# Field acceleration of dielectric breakdown: the thermochemical E-model with the local field

In the thermochemical model, the dielectric between two wires fails when thermal activation has broken enough weak bonds to form a path across the gap. The electric field $E$ lowers the barrier for each break. We derive the resulting lifetime law $t_f\propto\exp(-\gamma E)$, express the field acceleration parameter $\gamma$ through a bond dipole moment and the permittivity, and obtain the factor that converts a lifetime under stress into a lifetime in use.

## 1. Premises and conventions

The equations are in SI units. The static relative permittivity is $\kappa$, the vacuum permittivity $\varepsilon_0$, Boltzmann's constant $k_B$, the elementary charge $e$ and the absolute temperature $T$. The $z$ axis points along the field, so that $E>0$.

- **P1. Geometry.** Two wires face each other with side walls treated as parallel plates a distance $d$ apart. The dielectric is homogeneous and holds no free charge, so a constant voltage $V$ produces the macroscopic field $E=V/d$. The temperature is uniform and constant.
- **P2. Polarization.** The dielectric is linear and isotropic, with polarization $P=\varepsilon_0(\kappa-1)E$. This polarization is carried by equal point dipoles along $z$. Around a bond site, each shell of dipoles has full cubic symmetry or is spread uniformly over directions.
- **P3. Weak bond.** A bond breaks along one reaction coordinate $\xi$. Its zero-field enthalpy $U(\xi)$ has a minimum, the intact state, and a maximum, the transition state. Its dipole moment has the $z$ component $\mu(\xi)$. The field of the surroundings does not change as $\xi$ changes. All weak bonds have the same $U$ and $\mu$.
- **P4. Thermal rate.** A bond facing a barrier $\Delta H\gg k_BT$ breaks at the Arrhenius rate $r=\nu\exp(-\Delta H/k_BT)$. The prefactor $\nu$ is independent of field and temperature.
- **P5. Independence.** Bonds break independently and do not heal. Until failure, broken bonds leave the field and the temperature at the other bonds unchanged.
- **P6. Failure criterion.** The gap consists of $N$ columns, each running from one wire to the other through $n$ cells. Each cell contains one weak bond, intact at $t=0$. The dielectric fails when all $n$ bonds of any one column are broken.
- **P7. Linear barrier.** The barrier is kept to first order in the field. Section 6 calculates the omitted part for a definite bond profile.

## 2. The field at the bond

The macroscopic field is an average over many atoms. A bond responds to the field of all charges other than its own, the local field $E_{\mathrm{loc}}$. To find it, draw a sphere around the bond with a radius $a$ that is large compared with the atomic spacing and small compared with $d$. Treat the material outside as a continuum, and count the dipoles inside individually.

Removing the continuum from the sphere, with the polarization outside held fixed, leaves the charges that produce $E$ in place and exposes a bound charge on the cavity wall. Putting the individual dipoles back adds their field. Hence

$$
E_{\mathrm{loc}}=E+E_{\mathrm{cav}}+E_{\mathrm{near}}. \tag{1}
$$

**The cavity wall.** Let $\theta$ be the polar angle measured from $z$. The outward normal of the dielectric points into the cavity, so the bound surface charge density is $\sigma=-P\cos\theta$. A surface element $dA$ produces at the centre a field with the $z$ component $-\sigma\cos\theta\,dA/(4\pi\varepsilon_0a^2)$. The transverse components cancel around each ring of constant $\theta$. With $dA=2\pi a^2\sin\theta\,d\theta$,

$$
E_{\mathrm{cav}}=\frac{P}{2\varepsilon_0}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac{P}{3\varepsilon_0}. \tag{2}
$$

The radius has dropped out, and this contribution points along $E$.

**The near dipoles.** A dipole $m$ along $z$, located at $(x,y,z)$ at a distance $\rho$ from the bond, produces at the bond the field

$$
\frac{m}{4\pi\varepsilon_0\rho^5}\,\bigl(3xz,\;3yz,\;3z^2-\rho^2\bigr).
$$

By the symmetry in P2, the products $xz$ and $yz$ sum to zero over each shell. The sums of $x^2$, $y^2$ and $z^2$ are equal, so each is one third of the sum of $\rho^2$. The third component therefore sums to zero as well, and $E_{\mathrm{near}}=0$.

Inserting Eq. (2) and $P=\varepsilon_0(\kappa-1)E$ into Eq. (1) gives the Lorentz field:

$$
E_{\mathrm{loc}}=E+\frac{\kappa-1}{3}E=LE,\qquad L=\frac{2+\kappa}{3}. \tag{3}
$$

For $\kappa>1$ the Lorentz factor $L$ exceeds one, and the bond feels a field larger than $V/d$.

## 3. The barrier in the field

A dipole in a fixed field has the energy $-\mu E_{\mathrm{loc}}$. By P3 the enthalpy along the reaction coordinate becomes

$$
W(\xi)=U(\xi)-\mu(\xi)E_{\mathrm{loc}}.
$$

Let $\xi_a$ be the position of its minimum and $\xi_b$ that of its maximum. The barrier is $\Delta H=W(\xi_b)-W(\xi_a)$. Both positions move with the field, so the chain rule gives

$$
\frac{d\,\Delta H}{dE_{\mathrm{loc}}}=-\bigl[\mu(\xi_b)-\mu(\xi_a)\bigr]+W'(\xi_b)\frac{d\xi_b}{dE_{\mathrm{loc}}}-W'(\xi_a)\frac{d\xi_a}{dE_{\mathrm{loc}}},
$$

where the prime denotes $\partial/\partial\xi$. The last two terms vanish because $W'=0$ at a minimum and at a maximum. Now define two constants of the bond, using the zero-field positions $\xi_a^0$ and $\xi_b^0$:

$$
H=U(\xi_b^0)-U(\xi_a^0),\qquad p=\mu(\xi_b^0)-\mu(\xi_a^0).
$$

The **activation enthalpy** $H$ is the height of the transition state above the intact state. The **active dipole moment** $p$ is the change of the dipole moment along the field between those two states. A part of the moment that is the same in both states shifts them equally and cancels from the barrier. We take $p>0$, the case in which the field assists breaking.

At zero field the barrier has the value $H$ and the slope $-p$. With P7 and Eq. (3),

$$
\Delta H=H-pE_{\mathrm{loc}}=H-p\,\frac{2+\kappa}{3}\,E. \tag{4}
$$

## 4. From the bond rate to the lifetime

Let $f(t)$ be the probability that a given bond is broken at time $t$. By P4 and P5 an intact bond breaks at the constant rate $r$ and stays broken. Thus

$$
\frac{df}{dt}=r(1-f),\qquad f(0)=0,
$$

with the solution $f=1-\exp(-rt)$.

Because the bonds are independent, a column is completely broken with probability $f^n$. The dielectric survives if none of its $N$ columns is completely broken, which has the probability $(1-f^n)^N$. The cumulative failure probability is therefore

$$
\Phi(t)=1-\Bigl\{1-\bigl[1-\exp(-rt)\bigr]^n\Bigr\}^N. \tag{5}
$$

Define the lifetime $t_f$ as the time at which $\Phi$ reaches a chosen value $q$, with $q=1/2$ for the median. Solving $(1-f^n)^N=1-q$ gives the broken fraction at that time, and inverting $f(t)$ gives the time itself:

$$
f_q=\Bigl[1-(1-q)^{1/N}\Bigr]^{1/n},\qquad t_f=\frac{-\ln(1-f_q)}{r}.
$$

Substituting the rate from P4 and the barrier from Eq. (4) yields the lifetime law:

$$
\boxed{\,t_f=t_0\exp\!\left[\frac{H-p(2+\kappa)E/3}{k_BT}\right]},\qquad t_0=\frac{-\ln(1-f_q)}{\nu}. \tag{6}
$$

The prefactor $t_0$ contains $\nu$, $n$, $N$ and $q$, and is independent of field and temperature. Equation (6) holds under P1 to P7. In particular, P4 requires the remaining barrier $H-pLE$ to be large compared with $k_BT$.

## 5. The acceleration factor

Define the field acceleration parameter as the negative slope of $\ln t_f$ against the macroscopic field at fixed temperature. From Eq. (6),

$$
\boxed{\,\gamma=-\left(\frac{\partial\ln t_f}{\partial E}\right)_T=\frac{p\,(2+\kappa)}{3k_BT}\,} \tag{7}
$$

This slope is independent of $E$, so $\ln t_f$ is a straight line in $E$. Lowering the field by $\ln 10/\gamma$ lengthens the lifetime tenfold. Since $E=V/d$, the corresponding slope against voltage is $\gamma/d$.

At fixed $p$ and $T$, the parameter $\gamma$ is proportional to $2+\kappa$. A lifetime slope at a known temperature determines the product $pL$, which must be divided by $L$ to give the moment of the bond.

The apparent activation energy at fixed field follows from the same equation:

$$
Q(E)=\left(\frac{\partial\ln t_f}{\partial(1/k_BT)}\right)_E=H-pLE. \tag{8}
$$

Equations (7) and (8) give $dQ/dE=-k_BT\gamma$. The field dependence of the activation energy and the temperature dependence of $\gamma$ are thus fixed by the same product $pL$.

Now label the stress condition $s$ and the use condition $u$. The acceleration factor is the ratio of the lifetimes of the same structure at the same $q$. The prefactor $t_0$ cancels:

$$
\mathrm{AF}=\frac{t_f(E_u,T_u)}{t_f(E_s,T_s)}=\exp\!\left[\frac{Q(E_u)}{k_BT_u}-\frac{Q(E_s)}{k_BT_s}\right].
$$

Add and subtract $Q(E_u)/k_BT_s$ in the exponent, and use $Q(E_u)-Q(E_s)=pL(E_s-E_u)$. The result separates into a field factor and a temperature factor:

$$
\mathrm{AF}=\exp\bigl[\gamma(T_s)(E_s-E_u)\bigr]\,\exp\!\left[\frac{Q(E_u)}{k_B}\left(\frac1{T_u}-\frac1{T_s}\right)\right]. \tag{9}
$$

In this product, $\gamma$ at the stress temperature is paired with $Q$ at the use field. For equal temperatures the second factor is one, and

$$
\boxed{\,\mathrm{AF}=\exp\!\left[\frac{p\,(2+\kappa)}{3k_BT}\,(E_s-E_u)\right]} \tag{10}
$$

Equation (10) contains none of $H$, $\nu$, $n$, $N$ and $q$. Within the model, early failures and the median are therefore accelerated by the same factor, whatever the length of the wires.

## 6. The part omitted by the linear barrier

To calculate what P7 leaves out, keep P1 to P6 and take the cubic profile

$$
U(\xi)=H(3\xi^2-2\xi^3),\qquad \mu(\xi)=p\,\xi.
$$

At zero field its minimum is at $\xi=0$ and its maximum at $\xi=1$, so $H$ and $p$ keep their meanings. Put $\xi=\tfrac12+\eta$ and define the reduced field $w=2pLE/(3H)$. Then

$$
W=\text{const}+\tfrac32H(1-w)\,\eta-2H\eta^3.
$$

For $w<1$ the condition $W'=0$ gives $\eta=\pm\tfrac12\sqrt{1-w}$. At these points $W$ differs from the constant by $\pm\tfrac12H(1-w)^{3/2}$. The barrier and its expansion in the field are

$$
\Delta H_{\mathrm{cub}}=H(1-w)^{3/2}=H-pLE+\frac{(pLE)^2}{6H}-\dots \tag{11}
$$

The first two terms reproduce Eq. (4). The leading omitted term adds $(pLE)^2/(6Hk_BT)$ to $\ln t_f$.

Differentiating the closed form in Eq. (11) gives the local slope $\gamma_{\mathrm{cub}}=\gamma\sqrt{1-w}$, which falls as the field rises. At a fixed temperature, the logarithm of the acceleration factor is the integral of this slope from $E_u$ to $E_s$. For $0<E_u<E_s$ the slope lies between its value at the stress field and $\gamma$, so

$$
\exp\bigl[\gamma\sqrt{1-w_s}\,(E_s-E_u)\bigr]<\mathrm{AF}_{\mathrm{cub}}<\exp\bigl[\gamma(E_s-E_u)\bigr]. \tag{12}
$$

For this profile, a straight-line extrapolation from the stress point underestimates the use lifetime if it takes the slope at the stress field. It overestimates the use lifetime if it takes the zero-field slope $\gamma$.

## 7. Numerical illustration

Take a model oxide standing for SiO₂, with an assumed relative permittivity of 3.9, between two wires 20 nm apart. The stress voltage is 20 V and the use voltage is 2 V. Both conditions are at 105 °C, where $k_BT$ = 32.6 meV.

The bond parameters are also assumed: an activation enthalpy $H$ of 1.8 eV, an active dipole moment $p$ equal to $e$ times 0.3 nm, and a prefactor $\nu$ of 1.0 × 10¹³ s⁻¹. For the failure criterion we assume $n$ = 10 cells per column and $N$ = 1.0 × 10⁶ columns. All results below belong to this model.

Equation (3) gives the Lorentz factor $L$ = 1.97. Equation (7) then gives

$\gamma$ = **1.81 cm/MV**,

or 0.905 V⁻¹ against voltage. The lifetime grows tenfold for each reduction of the field by 1.27 MV/cm.

At the median, the broken fraction is $f_q$ = 0.242 and the prefactor is $t_0$ = 2.77 × 10⁻¹⁴ s. Equations (3), (4) and (6) give the following values.

| Quantity | Stress | Use |
|---|---|---|
| Macroscopic field $E$ (MV/cm) | 10 | 1 |
| Local field $LE$ (MV/cm) | 19.7 | 1.97 |
| Barrier lowering $pLE$ (eV) | 0.590 | 0.0590 |
| Remaining barrier $\Delta H$ (eV) | 1.21 | 1.74 |
| $\Delta H/k_BT$ | 37.1 | 53.4 |
| Bond rate $r$ (s⁻¹) | 7.48 × 10⁻⁴ | 6.26 × 10⁻¹¹ |
| Median lifetime $t_f$ (s) | 371 | 4.43 × 10⁹ |

The remaining barrier is large compared with $k_BT$ in both conditions, as P4 requires. Equation (10) gives

$\mathrm{AF}$ = **1.19 × 10⁷**,

so a median life of 371 s at 10 MV/cm corresponds to 140 years in use.

With the cubic profile and the same $H$ and $p$, the reduced stress field is $w_s$ = 0.219 and the leading omitted term is 0.99 times $k_BT$. The acceleration factor becomes 4.31 × 10⁶, which lies between the bounds 1.80 × 10⁶ and 1.19 × 10⁷ of Eq. (12). The curvature of this barrier thus reduces the factor by a ratio of 2.8.

Setting $L=1$ in the linear model, with the same $p$, would instead give an acceleration factor of 3970. The local field raises the acceleration factor of this model oxide by a ratio of 3010.

The macroscopic field $E$ runs in the figure from zero to beyond the stress value, and the median lifetime is plotted on a logarithmic scale at 105 °C with the same $H$, $p$ and $t_0$ for all three curves. Equation (6) gives a straight line that is steeper than the line for $L=1$ by the Lorentz factor 1.97, and the drop of each curve between the use and stress fields is its acceleration factor. The cubic profile bends the curve upward as the field rises, but over this range it changes the lifetime far less than the local field does.

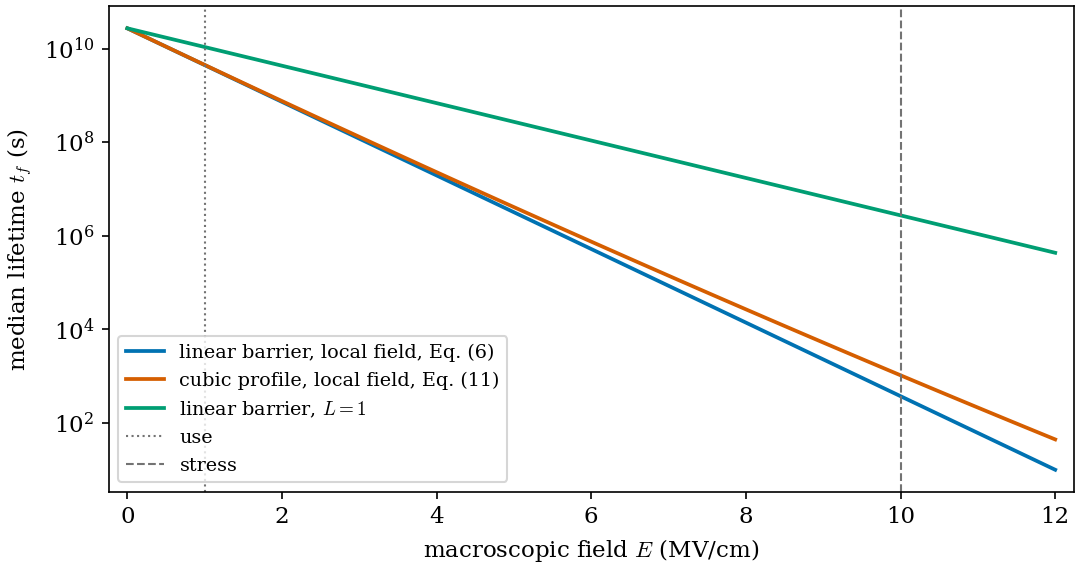

